\section*{The squeezed-vacuum interferometer with loss}

\subsection*{Model and conventions}

A two-arm interferometer has a bright input mode $a$ and a dark input mode $b$, with $[a,a^\dagger]=[b,b^\dagger]=1$; operators of different modes commute. The arms add the phases $+\phi/2$ and $-\phi/2$. The difference $\phi$ is the unknown, while the common phase of the arms is known and set to zero. The mirror positions are prescribed parameters on which the light does not act.

In the Caves arrangement the input is a coherent state times a squeezed vacuum,
\begin{equation}\label{eq:input}
|\Psi\rangle=|\alpha\rangle_a\otimes S(r)|0\rangle_b,\qquad
S(r)=\exp\left[\frac r2\left(b^2-b^{\dagger2}\right)\right],
\end{equation}
with $a|\alpha\rangle=\alpha|\alpha\rangle$, $\alpha=\sqrt N>0$ and $r\ge0$. The mean photon numbers are $N$ in the bright input, $n=\sinh^2r$ in the dark input (Problem 2) and $M=N+n$ in total. The quadratures of a mode $b$ are $X_b=(b+b^\dagger)/\sqrt2$ and $Y_b=(b-b^\dagger)/(i\sqrt2)$, each with vacuum variance $1/2$.

Loss acts equally on the two output modes $a_\phi$ and $b_\phi$. Each passes a beam splitter of power transmission $0<\eta\le1$, so that ideal detectors receive
\begin{equation}\label{eq:loss}
a_{\rm d}=\sqrt\eta\,a_\phi+\sqrt{1-\eta}\,v_a,\qquad
b_{\rm d}=\sqrt\eta\,b_\phi+\sqrt{1-\eta}\,v_b,
\end{equation}
where the modes $v_a$ and $v_b$ are in the vacuum. The numbers $N$, $n$ and $M$ are counted before the loss. Homodyne detection is an ideal measurement of one quadrature, and the photons of its local oscillator are not counted.

Let an observable $O$ be measured once near an operating point $\phi_0$. The estimate $\phi_0+(O-\langle O\rangle)/\partial_\phi\langle O\rangle$, with mean and slope taken at $\phi_0$, is locally unbiased: its expectation equals $\phi$ to first order in $\phi-\phi_0$. Its variance at $\phi_0$ is
\begin{equation}\label{eq:error}
\Delta\phi^2=\frac{\operatorname{Var}O}{\left(\partial_\phi\langle O\rangle\right)^2}.
\end{equation}

Three theorems on the quantum Fisher information $F$ are used. By the quantum Cram\'er--Rao theorem, a locally unbiased estimate from any measurement on one copy of the state has $\Delta\phi^2\ge1/F$. A pure family $e^{-i\phi H}|\psi\rangle$ with Hermitian $H$ has $F=4\operatorname{Var}H$. Discarding some of the modes does not increase $F$.

\subsection*{Results}

\paragraph{Result 1.} Homodyne detection of the dark output at $\phi_0=0$ gives, for every $N>0$,
\begin{equation}\label{eq:hom}
\Delta\phi_{\rm h}=\sqrt{\frac{V}{\eta N}},\qquad V=\eta e^{-2r}+1-\eta .
\end{equation}
At $r=0$ and $\eta=1$ this is the shot-noise value $1/\sqrt N$.

\paragraph{Result 2.} The difference of the photon counts in the two outputs at $\phi_0=\pi/2$ gives, for $N\ne n$,
\begin{equation}\label{eq:count}
\Delta\phi_{\rm c}^2=\frac{NV+n}{\eta\,(N-n)^2}.
\end{equation}
This reduces to Result 1 when $NV\gg\sinh^2r$.

\paragraph{Result 3.} Without loss the quantum Fisher information is
\begin{equation}\label{eq:fisher}
F_0=Ne^{2r}+\sinh^2r .
\end{equation}
At equal intensities, $N=n=M/2$, it has the Heisenberg scaling $F_0/M^2\to1$ as $M\to\infty$.

\paragraph{Result 4.} With loss, every locally unbiased estimate obeys
\begin{equation}\label{eq:bound}
\Delta\phi^2\ge B,\qquad B=\frac1{F_0}+\frac{1-\eta}{\eta M},
\end{equation}
and homodyne detection satisfies
\begin{equation}\label{eq:sandwich}
B\le\Delta\phi_{\rm h}^2\le\left(1+\frac nN\right)B .
\end{equation}

\subsection*{Problem 1. The interferometer as a rotation}

The entrance beam splitter forms the arm modes $u_\pm=(a\pm ib)/\sqrt2$, the arms multiply them by $e^{\pm i\phi/2}$, and the recombination inverts the entrance transformation. Show that the outputs are
\begin{equation}\label{eq:rotation}
a_\phi=a\cos\frac\phi2-b\sin\frac\phi2,\qquad
b_\phi=a\sin\frac\phi2+b\cos\frac\phi2,
\end{equation}
and that the state is transformed by $U=e^{-i\phi G}$ with
\begin{equation}\label{eq:generator}
G=G(a,b)=\frac i2\left(b^\dagger a-a^\dagger b\right).
\end{equation}

\paragraph{Solution.} The inverse of the entrance transformation is $a=(u_++u_-)/\sqrt2$, $b=(u_+-u_-)/(i\sqrt2)$. Applied to the phase-shifted arm modes it gives
\begin{equation}
a_\phi=\frac{(a+ib)e^{i\phi/2}+(a-ib)e^{-i\phi/2}}{2},\qquad
b_\phi=\frac{(a+ib)e^{i\phi/2}-(a-ib)e^{-i\phi/2}}{2i}.
\end{equation}
Collecting the coefficients of $a$ and $b$ yields \eqref{eq:rotation}. At $\phi=0$ the bright input leaves through $a_\phi$, and the dark output $b_\phi$ carries the field that entered the dark port.

For a single mode $u$, the operator $U=\exp(i\theta u^\dagger u)$ gives $U^\dagger uU=e^{i\theta}u$. The two arm phases are therefore produced by
\begin{equation}
U=\exp\left[\frac{i\phi}2\left(u_+^\dagger u_+-u_-^\dagger u_-\right)\right].
\end{equation}
Inserting the arm modes gives $u_+^\dagger u_+-u_-^\dagger u_-=i(a^\dagger b-b^\dagger a)=-2G$, which proves \eqref{eq:generator}. Up to its sign, the generator is half the difference of the photon numbers in the arms.

\subsection*{Problem 2. Moments of the squeezed vacuum}

Show that the state $S(r)|0\rangle$ has
\begin{equation}\label{eq:moments}
\langle b\rangle=0,\qquad \langle b^\dagger b\rangle=\sinh^2r=n,\qquad
\langle b^2\rangle=-\sinh r\cosh r,
\end{equation}
and that $\operatorname{Var}X_b=e^{-2r}/2$ and $\operatorname{Var}Y_b=e^{2r}/2$.

\paragraph{Solution.} Define $b(r)=S^\dagger(r)\,b\,S(r)$. The commutator $[b,(b^2-b^{\dagger2})/2]=-b^\dagger$ gives $db(r)/dr=-b^\dagger(r)$, and the adjoint equation is $db^\dagger(r)/dr=-b(r)$. With $b(0)=b$ the solution is
\begin{equation}\label{eq:bogoliubov}
b(r)=b\cosh r-b^\dagger\sinh r .
\end{equation}
Expectation values in the squeezed state are vacuum expectation values of $b(r)$ and its adjoint. In the vacuum $\langle bb^\dagger\rangle=1$, while $\langle b\rangle$, $\langle b^2\rangle$ and $\langle b^\dagger b\rangle$ vanish. Multiplying out the products of \eqref{eq:bogoliubov} then gives \eqref{eq:moments}.

The sum and the difference of \eqref{eq:bogoliubov} and its adjoint give $X_b(r)=e^{-r}X_b$ and $Y_b(r)=e^{r}Y_b$. The vacuum variances are thus multiplied by $e^{-2r}$ and $e^{2r}$. Squaring $e^{\pm r}=\cosh r\pm\sinh r$ expresses these factors through the photon number:
\begin{equation}\label{eq:expn}
e^{\pm2r}=2n+1\pm2\sinh r\cosh r=2n+1\pm2\sqrt{n(n+1)} .
\end{equation}

\subsection*{Problem 3. Homodyne readout at the dark fringe}

Find the mean and the variance of the quadrature $X_{\rm d}=(b_{\rm d}+b_{\rm d}^\dagger)/\sqrt2$ and prove Result 1. Show that $\Delta\phi_{\rm h}$ lies below the lossless shot-noise value $1/\sqrt N$ when
\begin{equation}\label{eq:threshold}
\eta>\frac1{2-e^{-2r}} .
\end{equation}

\paragraph{Solution.} Equations \eqref{eq:loss} and \eqref{eq:rotation} have real coefficients, so the quadratures combine in the same way as the modes:
\begin{equation}
X_{\rm d}=\sqrt\eta\left(X_a\sin\frac\phi2+X_b\cos\frac\phi2\right)+\sqrt{1-\eta}\,X_{v_b}.
\end{equation}
The three modes on the right are in a product state, so their variances add. The coherent state has $\langle X_a\rangle=\sqrt{2N}$ and $\operatorname{Var}X_a=1/2$, and the other two means vanish. With Problem 2,
\begin{equation}
\langle X_{\rm d}\rangle=\sqrt{2\eta N}\,\sin\frac\phi2,\qquad
\operatorname{Var}X_{\rm d}=\frac12\left[\eta\left(\sin^2\frac\phi2+e^{-2r}\cos^2\frac\phi2\right)+1-\eta\right].
\end{equation}
At $\phi_0=0$ the slope of the mean is $\sqrt{\eta N/2}$ and the variance is $V/2$. Equation \eqref{eq:error} gives $\Delta\phi_{\rm h}^2=V/(\eta N)$, which is Result 1.

The quantity $V$ is the detected noise variance in units of the vacuum variance. The coefficient of $X_a$ vanishes at the dark fringe, so the bright beam sets the slope, while the noise enters through the dark port and the loss port. These two contributions appear separately in
\begin{equation}\label{eq:split}
\Delta\phi_{\rm h}^2=\frac{e^{-2r}}N+\frac{1-\eta}{\eta N}.
\end{equation}
Squeezing reduces the first term and leaves the second unchanged. At fixed $N$ and $\eta$ it multiplies the phase variance by $V$, where $1-\eta<V\le1$.

The inequality $\Delta\phi_{\rm h}^2<1/N$ is equivalent to $V<\eta$, that is, to $1<\eta(2-e^{-2r})$. This is \eqref{eq:threshold}. For $\eta\le1/2$ no value of $r$ satisfies it.

\subsection*{Problem 4. Fluctuations of the two-mode operators}

Let $Q=a^\dagger b+b^\dagger a$. Show that in the state \eqref{eq:input} the means of $Q$ and $G$ vanish and that
\begin{equation}\label{eq:twomode}
\langle Q^2\rangle=Ne^{-2r}+n,\qquad 4\langle G^2\rangle=Ne^{2r}+n .
\end{equation}

\paragraph{Solution.} Both operators are linear in $b$ and $b^\dagger$. The state is a product with $\langle b\rangle=0$, so both means vanish. The squares are $Q^2=A+C$ and $4G^2=A-C$, where
\begin{equation}
A=a^\dagger a\,bb^\dagger+aa^\dagger\,b^\dagger b,\qquad
C=a^{\dagger2}b^2+a^2b^{\dagger2}.
\end{equation}
The coherent state has $\langle a^\dagger a\rangle=\langle a^2\rangle=N$ and $\langle aa^\dagger\rangle=N+1$. Together with \eqref{eq:moments} this gives
\begin{equation}
\langle A\rangle=N(n+1)+(N+1)n=N(2n+1)+n,\qquad
\langle C\rangle=-2N\sinh r\cosh r .
\end{equation}
By \eqref{eq:expn}, $\langle A\rangle\pm\langle C\rangle=Ne^{\mp2r}+n$, which is \eqref{eq:twomode}.

\subsection*{Problem 5. Photon counting at half fringe}

The measured observable is $D_{\rm d}=a_{\rm d}^\dagger a_{\rm d}-b_{\rm d}^\dagger b_{\rm d}$. Prove Result 2, and show that $N\gg n$ does not by itself make it agree with Result 1.

\paragraph{Solution.} Before the loss, \eqref{eq:rotation} gives the count difference
\begin{equation}
D=a_\phi^\dagger a_\phi-b_\phi^\dagger b_\phi=(a^\dagger a-b^\dagger b)\cos\phi-Q\sin\phi .
\end{equation}
Its mean is $(N-n)\cos\phi$, and at $\phi_0=\pi/2$ it equals $-Q$.

The vacuum modes in \eqref{eq:loss} contribute nothing to normally ordered expectation values. Each operator in such a product therefore brings a factor $\sqrt\eta$, and $\langle D_{\rm d}\rangle=\eta(N-n)\cos\phi$. The square of a count difference is its normally ordered square plus the total photon number, whose mean is $M$ before the loss and $\eta M$ after it. Hence
\begin{equation}
\langle D_{\rm d}^2\rangle=\eta^2\left(\langle D^2\rangle-M\right)+\eta M .
\end{equation}
At $\phi_0=\pi/2$ the mean vanishes, and \eqref{eq:twomode} gives
\begin{equation}
\operatorname{Var}D_{\rm d}=\eta^2\left(Ne^{-2r}+n\right)+\eta(1-\eta)(N+n)=\eta\,(NV+n).
\end{equation}
The slope there is $-\eta(N-n)$, so \eqref{eq:error} yields \eqref{eq:count}. At $N=n$ the slope vanishes and this estimate is not defined.

The ratio of the two phase variances is
\begin{equation}\label{eq:ratio}
\frac{\Delta\phi_{\rm c}^2}{\Delta\phi_{\rm h}^2}=\frac{1+n/(NV)}{(1-n/N)^2}.
\end{equation}
Because $V\le1$, the condition $n\ll NV$ implies $n\ll N$, and the ratio then tends to one. For a counterexample to the weaker condition, take $\eta=1$ and $N=ne^{2r}$ with $r>0$. Then $n/N=e^{-2r}$ is arbitrarily small at large $r$, yet $n/(NV)=1$ and the ratio exceeds 2.

\subsection*{Problem 6. Fisher information without loss}

Prove Result 3. Show that equal intensities maximize the leading term of $F_0$ at large $M$, and that homodyne detection attains this term.

\paragraph{Solution.} For $\eta=1$ the output is the pure family $e^{-i\phi G}|\Psi\rangle$. Its Fisher information is $4\operatorname{Var}G$, and \eqref{eq:twomode} gives \eqref{eq:fisher} for every $\phi$.

Put a fixed fraction $0<f<1$ of the photons into the squeezed mode, so that $n=fM$ and $N=(1-f)M$. By \eqref{eq:expn}, $e^{2r}/M\to4f$ as $M\to\infty$, and therefore
\begin{equation}
\lim_{M\to\infty}\frac{F_0}{M^2}=4f(1-f).
\end{equation}
The maximum is 1, at $f=1/2$. For this division $e^{2r}=M+1+\sqrt{M(M+2)}$, and
\begin{equation}\label{eq:equal}
F_0=\frac M2\left[M+2+\sqrt{M(M+2)}\right].
\end{equation}
The square root lies between $M$ and $M+1$, so $M(M+1)<F_0<M(M+3/2)$.

Heisenberg scaling means a Fisher information that grows as $M^2$. In a state with a definite total of $M$ photons, the values of $G$ lie between $-M/2$ and $M/2$ by Problem 1, so that $4\operatorname{Var}G\le M^2$. The value \eqref{eq:equal} can exceed $M^2$ because the total photon number of the state \eqref{eq:input} fluctuates about its mean $M$.

Result 1 at $\eta=1$ reads $1/\Delta\phi_{\rm h}^2=Ne^{2r}=F_0-n$. At equal intensities this lies between $M(M+1/2)$ and $M(M+1)$. Thus $M\Delta\phi_{\rm h}\to1$, whereas $M$ photons of unsqueezed light give $1/\sqrt M$.

\subsection*{Problem 7. A bound for every measurement with loss}

Prove Result 4 by treating the lost light as part of a pure state. Deduce that at fixed $\eta<1$ the smallest attainable $M\Delta\phi^2$ for the inputs \eqref{eq:input} tends to $(1-\eta)/\eta$ as $M\to\infty$.

\paragraph{Solution.} A rotation of the form \eqref{eq:rotation} leaves the joint vacuum of $v_a$ and $v_b$ unchanged. Since the two transmissions are equal, the loss may therefore be placed before the interferometer. The transmitted modes $a',b'$ and the lost modes $w_a,w_b$ are then
\begin{equation}
\begin{aligned}
a'&=\sqrt\eta\,a+\sqrt{1-\eta}\,v_a, & w_a&=\sqrt\eta\,v_a-\sqrt{1-\eta}\,a,\\
b'&=\sqrt\eta\,b+\sqrt{1-\eta}\,v_b, & w_b&=\sqrt\eta\,v_b-\sqrt{1-\eta}\,b.
\end{aligned}
\end{equation}
Their joint state is $|\Psi\rangle|0,0\rangle$, where the second factor lists the photon numbers of $v_a$ and $v_b$. For real $t$ define
\begin{equation}
H_t=G(a',b')+(1-t)\,G(w_a,w_b).
\end{equation}
The second term commutes with the first and acts on the lost modes. Discarding those modes from $e^{-i\phi H_t}|\Psi\rangle|0,0\rangle$ therefore leaves the detected state, whatever the value of $t$. The Fisher information $F_\eta$ of the detected state consequently obeys $F_\eta\le4\operatorname{Var}H_t$.

In terms of the original modes,
\begin{equation}
H_t=[1-t(1-\eta)]\,G(a,b)+(1-t\eta)\,G(v_a,v_b)+t\sqrt{\eta(1-\eta)}\,K,
\end{equation}
\begin{equation}
K=\frac i2\left(b^\dagger v_a+v_b^\dagger a-a^\dagger v_b-v_a^\dagger b\right).
\end{equation}
The operator $G(v_a,v_b)$ annihilates the vacuum, and
\begin{equation}
K|\Psi\rangle|0,0\rangle=\frac i2\left(a|\Psi\rangle|0,1\rangle-b|\Psi\rangle|1,0\rangle\right).
\end{equation}
This vector has squared norm $M/4$ and is orthogonal to every vector in which $v_a$ and $v_b$ are empty. The mean of $H_t$ and the cross term in its variance thus vanish, leaving
\begin{equation}
F_\eta\le[1-t(1-\eta)]^2F_0+t^2\eta(1-\eta)M .
\end{equation}
For $\eta<1$ the right side has its minimum at $t=F_0/[(1-\eta)F_0+\eta M]$, which gives
\begin{equation}
F_\eta\le\frac{\eta MF_0}{(1-\eta)F_0+\eta M}=\frac1B .
\end{equation}
For $\eta=1$ the same inequality follows from Result 3. The Cram\'er--Rao theorem now gives \eqref{eq:bound}, and with it the left inequality in \eqref{eq:sandwich}.

For the right inequality, compare \eqref{eq:split} with $B$ term by term, using $1+n/N=M/N$. The loss terms differ by this very factor. The first terms obey $e^{-2r}/N\le(M/N)/F_0$, because $F_0=Ne^{2r}+n\le Me^{2r}$. Adding the two comparisons completes the proof.

At fixed $\eta<1$, the bound implies $M\Delta\phi^2>(1-\eta)/\eta$ for every division of the photons, which excludes Heisenberg scaling. To approach this value, choose $n=\sqrt M$ with $M>1$. Then $e^{-2r}\to0$ and $N/M\to1$ as $M\to\infty$, and \eqref{eq:split} gives $M\Delta\phi_{\rm h}^2\to(1-\eta)/\eta$. Equal intensities give twice this limit, because the bright beam then holds half of the photons.

The plot below shows $M\Delta\phi_{\rm h}^2$ against $M$ at $\eta=0.75$ for both divisions of the photons, together with the bound $MB$ for $n=\sqrt M$. For $n=\sqrt M$ the homodyne curve and the bound approach the same limit $(1-\eta)/\eta=0.333$, while the curve for equal intensities levels off at $0.667$. Only the lossless curve, drawn for equal intensities, falls toward zero, as $1/M$ at large $M$.

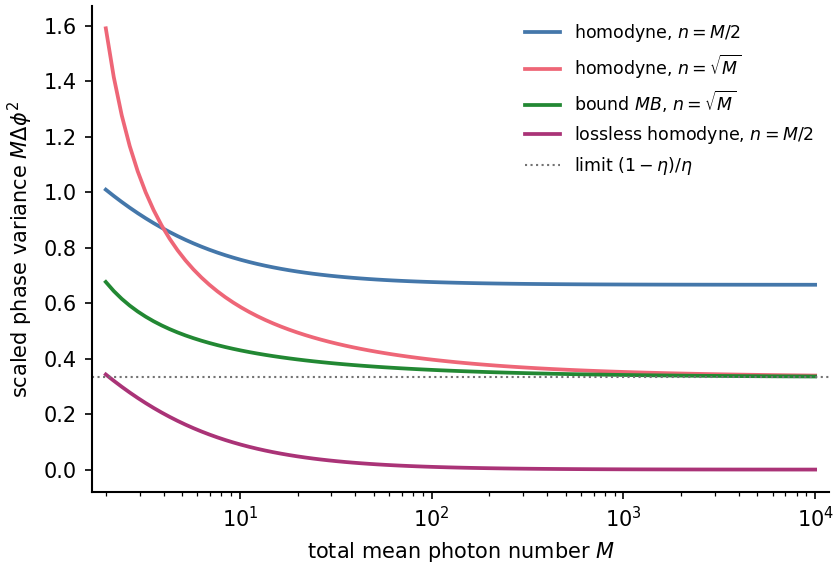

\subsection*{Problem 8. A kilometre Michelson interferometer}

A model Michelson interferometer has arms of length $L=1$ km, each traversed once out and back, and works at the wavelength $\lambda=1064$ nm. The injected squeezing is $s=10\log_{10}e^{2r}=10$ dB, and the loss is 25 percent, acting as in \eqref{eq:loss}. Take an assumed input power $P=100$ W and an assumed measuring time $\tau=10$ ms. The modes $a$ and $b$ are the temporal modes of this time window, and the arm-length difference $x$ is constant during it.

(a) Find the uncertainties of $\phi$, of $x$ and of the strain $h=x/L$ for homodyne readout. (b) Find how much another measurement on the same light could gain. (c) Compare stronger squeezing with lower loss, and find the loss at which the noise lies 8 dB below the vacuum level.

\paragraph{Solution.} (a) With $c$ the speed of light, the photon energy is $\hbar\omega=2\pi\hbar c/\lambda=1.17$ eV, and
\begin{equation}
N=\frac{P\tau}{\hbar\omega}=5.36 \times 10^{18}.
\end{equation}
The injected squeezing corresponds to $r=s\ln10/20=1.15$, $e^{-2r}=0.10$ and $n=2.025$. With $\eta=0.75$ the detected noise variance is
\begin{equation}
V=\eta e^{-2r}+1-\eta=0.325,
\end{equation}
so the noise reduction is $-10\log_{10}V=4.88$ dB.

The round trip doubles the path difference, so $\phi=4\pi x/\lambda$. Result 1 then gives
\begin{equation}\label{eq:strain}
\Delta x=\frac{\lambda}{4\pi}\,\Delta\phi_{\rm h},\qquad
\Delta h=\frac{\Delta x}{L}=\frac1L\sqrt{\frac{\hbar c\lambda V}{8\pi\eta P\tau}} .
\end{equation}
The table lists the model's values with and without squeezing and loss; its last row is the stated setting.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ (dB) & $\eta$ & $\Delta\phi_{\rm h}$ (rad) & $\Delta x$ (m) & $\Delta h$\\
\hline
0 & 1 & $4.32 \times 10^{-10}$ & $3.66 \times 10^{-17}$ & $3.66 \times 10^{-20}$\\
10 & 1 & $1.37 \times 10^{-10}$ & $1.16 \times 10^{-17}$ & $1.16 \times 10^{-20}$\\
0 & 0.75 & $4.99 \times 10^{-10}$ & $4.22 \times 10^{-17}$ & $4.22 \times 10^{-20}$\\
10 & 0.75 & $2.84 \times 10^{-10}$ & $2.41 \times 10^{-17}$ & $2.41 \times 10^{-20}$\\
\hline
\end{tabular}
\end{center}

At the stated loss, squeezing divides each uncertainty by $1/\sqrt V=1.75$, compared with $e^r=3.16$ without loss. Unsqueezed light would need the power $P/V=308$ W to reach the same uncertainty at the same loss. The transmission exceeds the threshold \eqref{eq:threshold}, which is 0.526, so the last row also lies below the lossless shot-noise values of the first.

(b) By \eqref{eq:sandwich}, the homodyne variance exceeds that of any locally unbiased estimate by at most the fraction $n/N=3.78 \times 10^{-19}$. The condition $n\ll NV$ of Result 2 is met as well. To first order in $n/N$, \eqref{eq:ratio} shows that photon counting at half fringe has a variance larger than the homodyne one by the fraction $n/(NV)+2n/N=1.92 \times 10^{-18}$. If the same total photon number is divided in any other way between the two inputs, \eqref{eq:bound} still requires
\begin{equation}
\Delta\phi>\sqrt{\frac{1-\eta}{\eta M}}=2.49 \times 10^{-10}\ \mathrm{rad}.
\end{equation}

(c) The vacuum admitted by the loss supplies the fraction $(1-\eta)/V=0.769$ of the detected variance. As $r\to\infty$ at fixed $N$ and $\eta$, the variance $V$ tends to $1-\eta$ and the noise reduction approaches 6.02 dB. Halving the loss at the original squeezing gives $V=0.2125$, or 6.73 dB, which is more than any increase of the squeezing achieves at the original loss.

A reduction of 8 dB means a variance $V_*=0.158$. Solving the definition of $V$ in \eqref{eq:hom} for the transmission gives
\begin{equation}
\eta_*=\frac{1-V_*}{1-e^{-2r}}=0.935.
\end{equation}
With 10 dB injected, this reduction requires the loss to fall from 25 percent to 6.5 percent. By \eqref{eq:strain}, the model's strain uncertainty then falls from $2.41 \times 10^{-20}$ to $1.51 \times 10^{-20}$.